## Why does my dimerization constant change with the number of molecules in the box?

I simulate between 2 and 10 water molecules in a closed box at fixed temperature and count monomers and dimers in every frame. From the average counts I compute $K=[\mathrm{A_2}]/[\mathrm A]^2$. I scale the volume with the number of molecules, so the density is the same in all runs, yet $K$ changes from run to run. Shouldn't an equilibrium constant be fixed by the temperature? What is the law of mass action for so few molecules, and can I get the bulk constant from a small box?

---

## Answer

For an ideal mixture the constant is the same in every box. It links the mean number of dimers to the mean number of ordered monomer pairs, $\langle N_A(N_A-1)\rangle$, and you have used $\langle N_A\rangle^2$ in its place. Here is the derivation, followed by the size of the resulting error.

### 1. Premises and conventions

1. The box is closed and has volume $V$ and temperature $T$. Brackets $\langle\cdot\rangle$ denote canonical averages, which include all compositions allowed by the conservation laws.
2. Every state of the box consists of molecules of definite species $i$, with counts $N_i$. A dimer is a species of its own, and $N_A$ counts free monomers. Apart from the binding within a species, the molecules do not interact and exclude no volume.
3. Maxwell–Boltzmann counting applies: $N_i$ identical molecules contribute $q_i^{N_i}/N_i!$ to the partition function, where $q_i$ is the partition function of one molecule.
4. Translation is classical, so $q_i=Vz_i(T)$ with $z_i$ independent of $V$. The factor $z_i$ includes the internal states and the symmetry number. All energies are measured from a common zero, so the binding energy is contained in the dimer's $z_i$.

Concentrations are number densities, $N_i/V$. For a reaction among species $X_i$,

$$\sum_i a_iX_i\rightleftharpoons\sum_i b_iX_i ,$$

define

$$K_c(T)=\prod_i z_i^{\,b_i-a_i},\qquad \Delta\nu=\sum_i(b_i-a_i). \tag{1}$$

Thus $K_c=z_{AB}/(z_Az_B)$ for $\mathrm{A+B\rightleftharpoons AB}$, and $K_c=z_{A_2}/z_A^2$ for $\mathrm{2A\rightleftharpoons A_2}$. Both are volumes, and by premise 4 neither depends on the size of the box. Section 5 shows that they are the bulk constants.

### 2. The distribution of compositions

Let $C_{\alpha i}$ be the number of conserved building blocks of kind $\alpha$ in species $i$, and let $M_\alpha$ be their total in the box. The conservation laws then read $C\mathbf N=\mathbf M$, where $\mathbf N=(N_1,N_2,\dots)$. In your box the building block is a water molecule, and there is one such law: $N_A+2N_{A_2}=N$.

By premises 2 and 3, the partition function at a fixed composition is a product over species. By premise 1, we add these products over the allowed compositions:

$$Z(\mathbf M)=\sum_{C\mathbf N=\mathbf M}\ \prod_i\frac{q_i^{N_i}}{N_i!}. \tag{2}$$

The sum runs over non-negative integers, and $Z=0$ if no composition satisfies the constraint. An allowed composition has probability

$$P(\mathbf N)=\frac1{Z(\mathbf M)}\prod_i\frac{q_i^{N_i}}{N_i!}. \tag{3}$$

Multiplying numerator and denominator by the constant $\prod_i e^{-q_i}$ turns each factor into a Poisson probability with mean $q_i$. The canonical distribution is therefore that of **independent Poisson variables conditioned on the conservation laws**.

### 3. The factorial-moment law

Define the falling factorial $(j)_k=j(j-1)\cdots(j-k+1)$, with $(j)_0=1$. It counts the ordered selections of $k$ molecules out of $j$, and it vanishes for integers $0\le j<k$. For $j\ge k$ it cancels the first $k$ factors of $j!$:

$$(j)_k\,\frac{q^j}{j!}=q^k\,\frac{q^{\,j-k}}{(j-k)!}. \tag{4}$$

Now average $\prod_i(N_i)_{a_i}$ with the distribution (3). Terms with any $N_i<a_i$ vanish. In the others, apply (4) to each species and put $L_i=N_i-a_i$. The $L_i$ run over all non-negative integers with $C\mathbf L=\mathbf M-C\mathbf a$, so the remaining sum is again of the form (2):

$$\Big\langle\prod_i(N_i)_{a_i}\Big\rangle=\frac{Z(\mathbf M-C\mathbf a)}{Z(\mathbf M)}\prod_i q_i^{a_i}. \tag{5}$$

The same formula holds with $\mathbf b$ in place of $\mathbf a$. A balanced reaction has the same building blocks on both sides, which means $C\mathbf a=C\mathbf b$. The two averages therefore contain the same ratio of partition functions, and they differ by the factor $\prod_i q_i^{b_i-a_i}=K_cV^{\Delta\nu}$:

$$\boxed{\Big\langle\prod_i(N_i)_{b_i}\Big\rangle=K_c\,V^{\Delta\nu}\,\Big\langle\prod_i(N_i)_{a_i}\Big\rangle} \tag{6}$$

No large-number approximation has entered, so under premises 1–4 this holds for any number of molecules. Both association reactions have $\Delta\nu=-1$, which gives

$$\langle N_{AB}\rangle=\frac{K_c}{V}\langle N_AN_B\rangle,\qquad \langle N_{A_2}\rangle=\frac{K_c}{V}\langle N_A(N_A-1)\rangle. \tag{7}$$

The proof allowed any list of species. Adding trimers that obey the same premises changes $Z$ and the individual averages, but leaves (7) intact.

For an unconditioned Poisson variable, summing (4) over all $j$ and multiplying by $e^{-q}$ gives $\langle(j)_k\rangle=q^k=\langle j\rangle^k$. Factorial moments of independent Poisson variables thus equal products of means. The difference between the two in a closed box comes from the conservation laws.

### 4. The smallest boxes

Call the ratio of mean concentrations the apparent constant:

$$K_{\rm app}=\frac{V\langle N_{AB}\rangle}{\langle N_A\rangle\langle N_B\rangle}\qquad\text{or}\qquad K_{\rm app}=\frac{V\langle N_{A_2}\rangle}{\langle N_A\rangle^2}.$$

**One A and one B.** The unbound state has weight $q_Aq_B$ and the bound state has weight $q_{AB}$. Their ratio, bound to unbound, is $K_c/V$, so the probability of being bound is

$$P_{\rm b}=\frac{K_c}{K_c+V}. \tag{8}$$

The two partners are free at the same times, so $\langle N_AN_B\rangle=1-P_{\rm b}$, whereas $\langle N_A\rangle\langle N_B\rangle=(1-P_{\rm b})^2$. Hence $K_{\rm app}=K_c(1+K_c/V)$.

**Two identical A.** The weights are $q_A^2/2!$ and $q_{A_2}$, and their ratio is $2K_c/V$. With $\langle N_A\rangle=2(1-P_{\rm b})$ we obtain

$$P_{\rm b}=\frac{2K_c}{2K_c+V},\qquad K_{\rm app}=K_c\left(\frac12+\frac{K_c}{V}\right). \tag{9}$$

For two molecules, your estimate therefore tends to half of $K_c$ when binding is weak, and it exceeds $K_c$ when $K_c>V/2$.

### 5. How the ratio of means approaches the bulk constant

For the dimerization, write $n$ for the number of dimers, $m=N-2n$ for the number of monomers, and $x=K_c/V$. Dividing the weights in (3) by the weight of the state without dimers gives

$$w_n=\frac{N!\,x^n}{(N-2n)!\;n!},\qquad P(n)=\frac{w_n}{\sum_k w_k},\qquad 0\le n\le\lfloor N/2\rfloor. \tag{10}$$

Since $\langle m(m-1)\rangle=\langle m\rangle^2+\operatorname{Var}m-\langle m\rangle$, equation (7) yields

$$\frac{K_{\rm app}}{K_c}=1+\frac{\operatorname{Var}m-\langle m\rangle}{\langle m\rangle^2}. \tag{11}$$

The variance raises the apparent constant. The term $-\langle m\rangle$, which arises because a monomer cannot pair with itself, lowers it.

Now let $N\to\infty$ at fixed $T$ and fixed density $\rho=N/V$. With Stirling's formula and $dm/dn=-2$, the leading terms are

$$\frac{d\ln w}{dn}=\ln\frac{x\,m^2}{n},\qquad \frac{d^2\ln w}{dn^2}=-\left(\frac4m+\frac1n\right).$$

The second derivative is negative, so there is a single maximum, at $n_*=x\,m_*^2$. This is the bulk law of mass action, $n_*/V=K_c(m_*/V)^2$, with the constant defined in (1). Put $m_*=fN$ and $n_*=(1-f)N/2$. The monomer fraction $f$ then satisfies $1-f=2K_c\rho f^2$, whose positive root is

$$f=\frac{2}{1+\sqrt{1+8K_c\rho}}. \tag{12}$$

At the maximum the second derivative is of order $1/N$, so the peak has a width of order $N^{1/2}$. The third derivative is of order $1/N^2$, so across the peak the cubic term of $\ln w$ is of order $N^{-1/2}$ and vanishes in the limit. Laplace's method therefore gives a Gaussian. To leading order $\langle m\rangle=fN$, and

$$\operatorname{Var}m=4\operatorname{Var}n=\frac{4}{4/m_*+1/n_*}=\frac{2Nf(1-f)}{2-f}.$$

The numerator in (11) becomes $-Nf^2/(2-f)$ and the denominator becomes $N^2f^2$, so

$$\frac{K_{\rm app}}{K_c}=1-\frac{1}{(2-f)N}+o(1/N). \tag{13}$$

For $\mathrm{A+B\rightleftharpoons AB}$ with $N$ molecules of each kind, the free counts are $N_A=N_B=m=N-n$. Equation (7) now gives $K_{\rm app}/K_c=1+\operatorname{Var}m/\langle m\rangle^2$. The weights are proportional to $x^n/[(m!)^2\,n!]$, and the second derivative of their logarithm is $-(2/m+1/n)$. Their maximum lies at $m_*=gN$, where $1-g=K_c\rho g^2$ and again $\rho=N/V$. The same Gaussian argument gives $\operatorname{Var}m=Ng(1-g)/(2-g)$, and so

$$\frac{K_{\rm app}}{K_c}=1+\frac{1-g}{g(2-g)N}+o(1/N). \tag{14}$$

At fixed density and temperature, the ratio of means thus deviates from $K_c$ by order $1/N$ in both reactions. The leading correction is negative for identical partners and positive for distinct ones.

### 6. Numbers for a box of 2 to 10 water molecules

Model the water as an ideal mixture of monomers and dimers, with no larger clusters. At the temperature of the box, take an assumed constant $K_c$ = 2 nm³; the results below belong to this model and are not data on real water. Give each box a volume of 10 nm³ per molecule. Then $K_c\rho$ = 0.200, and (12) gives $f$ = 0.766.

The averages in the table are finite sums over the distribution (10). The last three columns are in nm³.

| $N$ | $V$ (nm³) | $\langle n\rangle$ | $\langle m\rangle$ | $\langle m(m-1)\rangle$ | $K_{\rm app}$ | $K_{\rm app}$ from (13) | $V\langle n\rangle/\langle m(m-1)\rangle$ |
|---|---|---|---|---|---|---|---|
| 2 | 20 | 0.1667 | 1.667 | 1.667 | 1.200 | 1.190 | 2.000 |
| 3 | 30 | 0.2857 | 2.429 | 4.286 | 1.453 | 1.460 | 2.000 |
| 4 | 40 | 0.4049 | 3.190 | 8.098 | 1.591 | 1.595 | 2.000 |
| 6 | 60 | 0.6411 | 4.718 | 19.23 | 1.728 | 1.730 | 2.000 |
| 8 | 80 | 0.8764 | 6.247 | 35.06 | 1.797 | 1.797 | 2.000 |
| 10 | 100 | 1.111 | 7.777 | 55.57 | 1.837 | 1.838 | 2.000 |

In the first row $\langle n\rangle$ is the bound probability in (9). The ratio of means falls short of $K_c$ by 40.0% for two molecules and by 8.1% for ten, although the density and the temperature are the same. For these parameters, (13) reproduces $K_{\rm app}$ to within 1% in every row.

The $1/N$ correction in (13) is drawn below as a curve against $N$, together with the exact values from the table, for $K_c$ = 2 nm³ and a fixed volume of 10 nm³ per molecule. The ratio of means follows this curve and approaches $K_c$ slowly from below, whereas the ratio formed with ordered monomer pairs lies on the line $K_c$ even for two molecules.

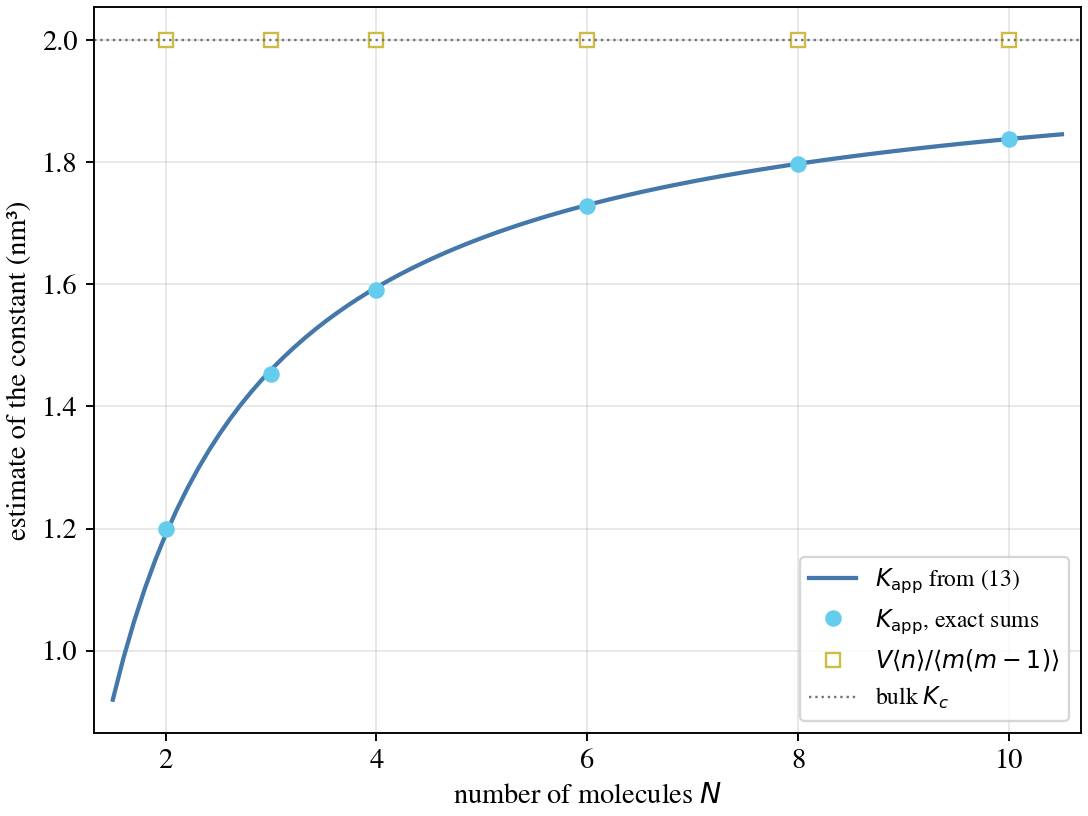

The last column returns the assumed $K_c$ at every size. To obtain the bulk constant from a box with $N\ge2$ that obeys premises 1–4, evaluate $N_A(N_A-1)$ in each frame, average it, and form

$$K_c=\frac{V\,\langle N_{A_2}\rangle}{\langle N_A(N_A-1)\rangle}.$$